Dear colleague,

The surface area that you take from the Porod tail of your gamma-alumina support rests on the assumption that the scattering-length density jumps at the pore wall. If the jump is spread over a layer of root-mean-square width $\sigma$, the first correction multiplies the tail by $1-q^2\sigma^2$ and lowers the integrated intensity by an amount linear in $\sigma$. I derive both effects below and evaluate them for a model of the support.

## Conventions and premises

The scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle. I write $I(q)$ for $d\Sigma/d\Omega$, the coherent cross-section per unit solid angle and per unit volume of porous material. The scattering is elastic and single (first Born approximation), and the material is statistically homogeneous and isotropic. I treat the scattering-length density $\rho(\mathbf x)$ as a continuum, so $I(q)$ contains neither diffraction from the atomic lattice nor an incoherent background.

The solid has scattering-length density $\rho_s$ and volume fraction $\phi$, the pores have $\rho_p$, and the contrast is $\Delta\rho=\rho_s-\rho_p$. A volume $V$ contains an interface of area $S$. The interface is smooth, and $\ell$ denotes the scale of its radii of curvature and of the distances between neighbouring walls.

The reduced density $\eta=(\rho-\rho_p)/\Delta\rho$ equals 1 inside the solid and 0 inside a pore, and its mean is $\phi$. With a bar for the average over position, its covariance is

$$C(r)=\overline{\eta(\mathbf x)\,\eta(\mathbf x+\mathbf r)}-\phi^2 ,$$

and the correlation function is $\gamma(r)=C(r)/C(0)$. The Born cross-section is $(\Delta\rho)^2$ times the three-dimensional Fourier transform of $C$, which for an isotropic medium reads

$$I(q)=\frac{4\pi(\Delta\rho)^2}{q}\int_0^\infty r\,C(r)\sin qr\,dr. \tag{1}$$

Inverting the transform at $r=0$ gives the integrated intensity, or invariant,

$$Q=\int_0^\infty q^2I(q)\,dq=2\pi^2(\Delta\rho)^2\,C(0). \tag{2}$$

The behaviour of $C$ at short distances follows from the mean squared difference between two points,

$$D(r)=\overline{[\eta(\mathbf x+\mathbf r)-\eta(\mathbf x)]^2}=2[C(0)-C(r)]. \tag{3}$$

A subscript 0 marks quantities that belong to the sharp interface.

## Where sharpness enters

For a sharp interface $\eta$ is either 0 or 1, and the derivation uses this fact twice. First, $\eta^2=\eta$, so that $C_0(0)=\phi(1-\phi)$ and

$$Q_0=2\pi^2(\Delta\rho)^2\phi(1-\phi).$$

Second, the squared difference in (3) is 1 when the two points lie in different phases and 0 otherwise, however close together they are. Thus $D_0(r)$ is the probability that the ends of a segment of length $r$ lie in different phases.

For $r\ll\ell$ the wall is locally a plane. Let $\mu$ be the cosine of the angle between the segment and the normal to that plane. The segment crosses an element $dS$ of the wall if its starting point lies in a slab of volume $r|\mu|\,dS$. Isotropy makes $|\mu|$ uniform between 0 and 1, with mean $1/2$, so $D_0=(S/V)\,r/2$ to leading order. Equation (3) then gives

$$\gamma_0(r)=1-\frac{S\,r}{4V\phi(1-\phi)}+\dots \tag{4}$$

To carry this into reciprocal space, write $\gamma_0=1+\gamma_1r+\gamma_2r^2+\gamma_3r^3+\dots$ and put $f(r)=r\gamma_0(r)$. I take $f$ to be smooth for $r>0$ and to decay at large $r$ together with its derivatives. Repeated integration by parts gives

$$\int_0^\infty f\sin qr\,dr=\frac{f(0)}{q}-\frac{f''(0)}{q^3}+\frac{f''''(0)}{q^5}-\dots$$

Here $f(0)=0$, $f''(0)=2\gamma_1$ and $f''''(0)=24\gamma_3$. Inserting these values in (1), with $\gamma_1$ from (4), yields

$$I_0(q)=\frac{K}{q^4}\left[1-\frac{12\gamma_3}{\gamma_1q^2}+\dots\right],\qquad K=2\pi(\Delta\rho)^2\,\frac SV. \tag{5}$$

The leading term is the Porod law. Its coefficient comes from the slope of $\gamma_0$ at the origin, and that slope is nonzero because an arbitrarily short segment can span the full contrast. If the density has a bounded gradient, the difference in (3) is at most proportional to $r$, its square is at most proportional to $r^2$, and the slope at the origin vanishes.

## A wall of finite width

In place of sharpness I assume that the real density is the sharp one smoothed by a kernel $h$:

$$\eta(\mathbf x)=\int h(|\mathbf x-\mathbf x'|)\,\eta_0(\mathbf x')\,d^3x'.$$

The kernel is isotropic, non-negative, normalised to unit integral and the same everywhere in the sample. The normalisation preserves the mean $\phi$, and hence the amount of solid. The symbol $S$ continues to mean the area of the underlying sharp surface.

Take a flat piece of wall with the coordinate $z$ along its normal, increasing into the solid. Integrating $h$ over the two directions parallel to the wall leaves an even, normalised function $g(z)$. The step becomes a profile $p(z)$ that rises from 0 to 1 with slope $p'(z)=g(z)$. I define the width and the fourth moment, both taken to be finite, by

$$\sigma^2=\int z^2g(z)\,dz,\qquad m_4=\int z^4g(z)\,dz.$$

By the convolution theorem, smoothing multiplies the scattering amplitude by the Fourier transform of $h$. Choosing the $z$ axis along $\mathbf q$ shows that this transform equals the one-dimensional transform of $g$. Therefore, at every $q$,

$$I(q)=I_0(q)\,H(q),\qquad H(q)=\left|\int g(z)\,e^{iqz}\,dz\right|^2. \tag{6}$$

Since $g$ is non-negative and normalised, it can serve as a probability density. Draw two positions $z_1$ and $z_2$ from it independently, call their difference $u=z_1-z_2$, and denote averages over the draws by angle brackets. Then

$$H(q)=\langle\cos qu\rangle,\qquad \langle u^2\rangle=2\sigma^2,\qquad \langle u^4\rangle=2m_4+6\sigma^4.$$

The first relation shows that $H\le1$: smoothing cannot raise the intensity. For any real $y$, the cosine lies between $1-y^2/2$ and $1-y^2/2+y^4/24$. Averaging this inequality with $y=qu$ gives

$$0\le H(q)-(1-q^2\sigma^2)\le\frac{m_4+3\sigma^4}{12}\,q^4. \tag{7}$$

Combining (6) and (7) with the leading term of (5), we obtain the first correction to the Porod law from the width of the wall:

$$\boxed{I(q)\simeq\frac{2\pi(\Delta\rho)^2}{q^4}\,\frac SV\,\bigl(1-q^2\sigma^2\bigr)=\frac{K}{q^4}-\frac{K\sigma^2}{q^2}} \tag{8}$$

The premises used are $q\ell\gg1$, for the Porod term, and $q\sigma\ll1$, for the truncation of $H$. The correction is negative, and it depends on the profile through the single number $\sigma^2$. The shape of the profile first enters at relative order $q^4$, within the bound (7).

Two profiles make this explicit. A Gaussian $g$ has $m_4=3\sigma^4$. A linear ramp of full width $w$ has a constant $g$ inside the ramp, with $\sigma^2=w^2/12$ and $m_4=9\sigma^4/5$. Their factors are

$$H_{\rm Gauss}=e^{-q^2\sigma^2},\qquad H_{\rm ramp}=\left[\frac{\sin(\sqrt{3}q\sigma)}{\sqrt{3}q\sigma}\right]^2. \tag{9}$$

Both begin as $1-q^2\sigma^2$, and their next terms are $q^4\sigma^4/2$ and $2q^4\sigma^4/5$ respectively.

## What becomes of the linear term

The smoothed medium has no linear term at the origin, yet (8) still contains $K/q^4$. Repeating the calculation of $D(r)$ for $r\ll\ell$ and $\sigma\ll\ell$ shows where that term now resides.

For a displacement $t$ along the normal, the difference $p(z+t)-p(z)$ is, apart from its sign, a $g$-weighted average of boxes of unit height and length $|t|$. Two such boxes shifted by $u$ overlap over a length $(|t|-|u|)_+$, where $(y)_+$ means $y$ for positive $y$ and zero otherwise. Hence

$$\int[p(z+t)-p(z)]^2\,dz=\bigl\langle(|t|-|u|)_+\bigr\rangle .$$

Putting $t=r\mu$, averaging over $|\mu|$ and multiplying by the area per volume gives

$$D(r)=\frac SV\,\frac{\bigl\langle(r-|u|)_+^2\bigr\rangle}{2r}. \tag{10}$$

When $r$ is much shorter than the width, the probability density of $u$ can be replaced by its value at zero, which is $\int g^2dz$. Then $D\simeq(S/V)(r^2/3)\int g^2dz$, which is quadratic in $r$. When $r$ lies beyond the range of $|u|$, the square in (10) can be expanded without the restriction to positive values, and

$$D(r)\simeq\frac SV\left(\frac r2-\langle|u|\rangle+\frac{\sigma^2}{r}\right). \tag{11}$$

To convert $D$ into $C$ we need $C(0)$, the other place where sharpness was used. In general $C(0)=\phi(1-\phi)-\overline{\eta(1-\eta)}$, and for $\sigma\ll\ell$ the last term equals $(S/V)\int p(1-p)\,dz$. The product $p(1-p)$ is the probability that $z_2$ lies below $z$ while $z_1$ lies above it. Its integral over $z$ is therefore $\langle(u)_+\rangle=\langle|u|\rangle/2$, and

$$C(0)\simeq\phi(1-\phi)-\frac SV\,\frac{\langle|u|\rangle}{2}. \tag{12}$$

When (11) and (12) are inserted in (3), the terms in $\langle|u|\rangle$ cancel:

$$C(r)\simeq\phi(1-\phi)-\frac SV\left(\frac r4+\frac{\sigma^2}{2r}\right),\qquad \sigma\ll r\ll\ell. \tag{13}$$

The linear term thus survives with its original coefficient at distances between the width of the wall and the size of the pores. The three-dimensional Fourier transform of $1/r$ is $4\pi/q^2$, so the new term contributes $-2\pi(\Delta\rho)^2(S/V)\sigma^2/q^2=-K\sigma^2/q^2$ to the intensity. This reproduces the correction in (8).

Equation (12) also gives the change in the invariant. For a Gaussian profile, $u$ is Gaussian with variance $2\sigma^2$, and $\langle|u|\rangle=2\sigma/\sqrt\pi$. Equation (2) becomes

$$Q\simeq Q_0-\sqrt\pi\,K\sigma,\qquad \frac{Q}{Q_0}\simeq1-\frac{\sigma\,S/V}{\sqrt\pi\,\phi(1-\phi)}. \tag{14}$$

The same loss follows from the tail, because $\int_0^\infty Kq^{-2}(1-e^{-q^2\sigma^2})\,dq=\sqrt\pi K\sigma$. It is linear in $\sigma$ because the integral includes the region $q>1/\sigma$, where smoothing removes most of the intensity.

## A model of the support

All the numbers that follow belong to a model with assumed parameters, and none is a measured property of gamma-alumina. I assume a solid of composition $\mathrm{Al}_2\mathrm{O}_3$ with skeletal mass density $d$ = 3.5 g/cm³, an assumed solid fraction $\phi$ = 0.5, empty pores, and an assumed specific surface area $A$ = 200 m²/g. The area per volume is then $S/V=\phi dA$ = 0.350 nm⁻¹. For the wall I assume a Gaussian profile with $\sigma$ = 0.15 nm. A linear ramp with the same $\sigma$ would have a full width of 0.52 nm.

For X-rays I let each electron scatter with the classical electron radius $r_e$. A formula unit has $N_e$ = 50 electrons and mass $M$ = 101.96 amu, so the contrast is $\Delta\rho=r_eN_ed/M$ = 2.91 × 10¹¹ cm⁻². The Porod constant is $K$ = 187 cm⁻¹ nm⁻⁴. The contrast cancels from all the relative corrections below, so they apply to neutrons as well, provided the neutron scattering-length density follows the same profile.

Lowering $q$ reduces the width correction, but it also takes us out of the range $q\ell\gg1$. To compare these two departures from the Porod law I need a definite pore geometry. I assume that the solid occupies the region where a Gaussian random field of zero mean is positive, and that the field has the correlation coefficient $c(r)=e^{-r^2/2\ell^2}$. This construction gives an isotropic medium with smooth walls and $\phi=1/2$, and it fixes the meaning of $\ell$.

The values of the field at two points can be represented as projections of an isotropic two-dimensional Gaussian vector on two directions separated by the angle $\arccos c$. Their signs differ with probability $(\arccos c)/\pi$, and this probability is $D_0$. Equation (3) gives

$$\gamma_0(r)=\frac2\pi\arcsin e^{-r^2/2\ell^2}=1-\frac2\pi\left(\frac r\ell-\frac{r^3}{12\ell^3}+\dots\right). \tag{15}$$

Comparison with (4) yields $\ell=(2/\pi)(V/S)$ = 1.82 nm. The ratio $\sigma/\ell$, which the derivation of (14) takes to be small, is 0.082.

Define the geometric factor $P=q^4I_0/K$, which equals 1 where the sharp medium obeys the Porod law. With $x=r/\ell$, equations (1) and (15) give

$$P(q)=\frac{(q\ell)^3}{2}\int_0^\infty x\,\arcsin\!\bigl(e^{-x^2/2}\bigr)\sin(q\ell x)\,dx. \tag{16}$$

Since $\gamma_3/\gamma_1=-1/(12\ell^2)$, its expansion according to (5) is $P=1+1/(q\ell)^2+\dots$ If you read the specific area from the absolute intensity at a single $q$ with the uncorrected Porod law, you obtain

$$A_{\rm app}(q)=\frac{q^4I(q)}{2\pi(\Delta\rho)^2\phi d}=A\,P(q)H(q)\simeq A\left[1+\frac{1}{q^2\ell^2}-q^2\sigma^2\right]. \tag{17}$$

The two corrections in the bracket have the product $-(\sigma/\ell)^2$, independent of $q$, so a choice of $q$ that shrinks one enlarges the other. Both make the bracket decrease with increasing $q$. Within this expansion, therefore, their opposite signs do not produce a plateau in $q^4I$.

## The size of the correction

The table gives each leading term beside the full factor, with $H$ from the Gaussian form in (9) and $P$ from numerical integration of (16). The last column is the product $APH$.

| $q$ (nm⁻¹) | $q^2\sigma^2$ (%) | $1-H$ (%) | $1/(q\ell)^2$ (%) | $P-1$ (%) | $A_{\rm app}$ (m²/g) |
|---|---|---|---|---|---|
| 1.5 | 5.1 | 4.9 | 13.4 | 40.2 | 267 |
| 2 | 9.0 | 8.6 | 7.6 | 3.7 | 189 |
| 3 | 20.2 | 18.3 | 3.4 | 3.7 | 169 |
| 4 | 36.0 | 30.2 | 1.9 | 1.9 | 142 |

In the first row the geometry dominates and the apparent area is too large. It passes through the true value between the first two rows. In the last two rows the expansion of $P$ agrees with the integral to better than one percent of the intensity, and there the width is the larger of the two effects.

The apparent area falls through the true 200 m²/g without forming a plateau there, whereas a sharp wall would give a curve $AP$ that levels off towards this value. The figure shows both against $q$ for $\ell$ = 1.82 nm, with a Gaussian wall of $\sigma$ = 0.15 nm in $APH$, together with the effect of the width alone, $AH$, and the expansion in (17). The expansion misses the geometric maximum at low $q$ and overstates the loss at high $q$, where the full result approaches $AH$.

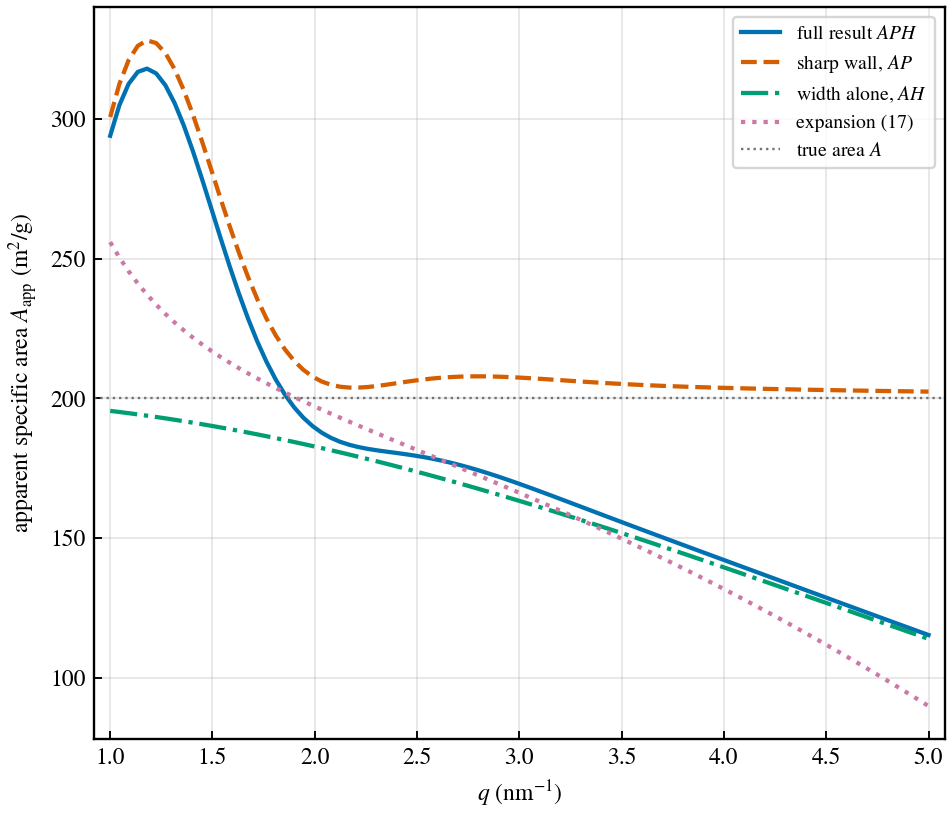

At $q$ = 3 nm⁻¹ the first correction predicts a loss of 20.2% of the intensity. By (7), it overstates the loss of the Gaussian wall by at most 2.1 percentage points. The full loss is 18.3% for the Gaussian and 18.7% for the ramp, so the two shapes differ by less than one percentage point. The assumed width matters more: halving it makes the Gaussian loss 4.9%, and doubling it makes the loss 55.5%.

For the invariant, (14) predicts a loss of 11.8%. This can be checked without treating the walls as flat. The smoothed covariance is $C_0$ convolved twice with $h$, that is, with a Gaussian of variance $2\sigma^2$ along each axis, so

$$\frac{Q}{Q_0}=\frac{4\pi}{(4\pi\sigma^2)^{3/2}}\int_0^\infty r^2\gamma_0(r)\,e^{-r^2/4\sigma^2}\,dr. \tag{18}$$

With (15) this integral gives a loss of 11.8%.

## Consequences for your analysis

For a Gaussian wall, (6) gives $\ln(q^4I)=\ln K-\sigma^2q^2+\ln P$. A straight line in a plot of $\ln(q^4I)$ against $q^2$ therefore supplies an estimate $K_{\rm fit}$ from its intercept and an estimate $\sigma_{\rm fit}^2$ from its negative slope. Draw the line through two points $q_a$ and $q_b$ at which $\ln P\simeq1/(q\ell)^2$. Solving for the slope and intercept gives

$$\sigma_{\rm fit}^2\simeq\sigma^2+\frac{1}{\ell^2q_a^2q_b^2},\qquad \ln\frac{K_{\rm fit}}{K}\simeq\frac{1}{\ell^2}\left(\frac1{q_a^2}+\frac1{q_b^2}\right). \tag{19}$$

The width has dropped out of the error in $K$, and the remaining geometric error is positive. The line through the last two rows of the table gives $\sigma_{\rm fit}$ = 0.158 nm and an area of 212 m²/g. This is closer to the model's 200 m²/g than the direct reading from either row.

If you normalise by the invariant in place of an absolute intensity scale, the relation for sharp walls is

$$\frac SV=\pi\phi(1-\phi)\,\frac{K}{Q_0}. \tag{20}$$

Using the uncorrected $q^4I$ at 3 nm⁻¹ for $K$, and the $Q$ of (18) for $Q_0$, gives 192 m²/g. The error is smaller than in the absolute reading because the numerator and the denominator have both been lowered. Replacing the numerator by $K_{\rm fit}$ while keeping $Q$ removes this compensation and gives 241 m²/g, which is further from the true value. Restoring the denominator as well, by using $Q+\sqrt\pi K_{\rm fit}\sigma_{\rm fit}$ according to (14), gives 209 m²/g. When you correct the tail for the width of the wall and then use (20), the invariant needs the matching correction.

With best wishes,

Your colleague in theory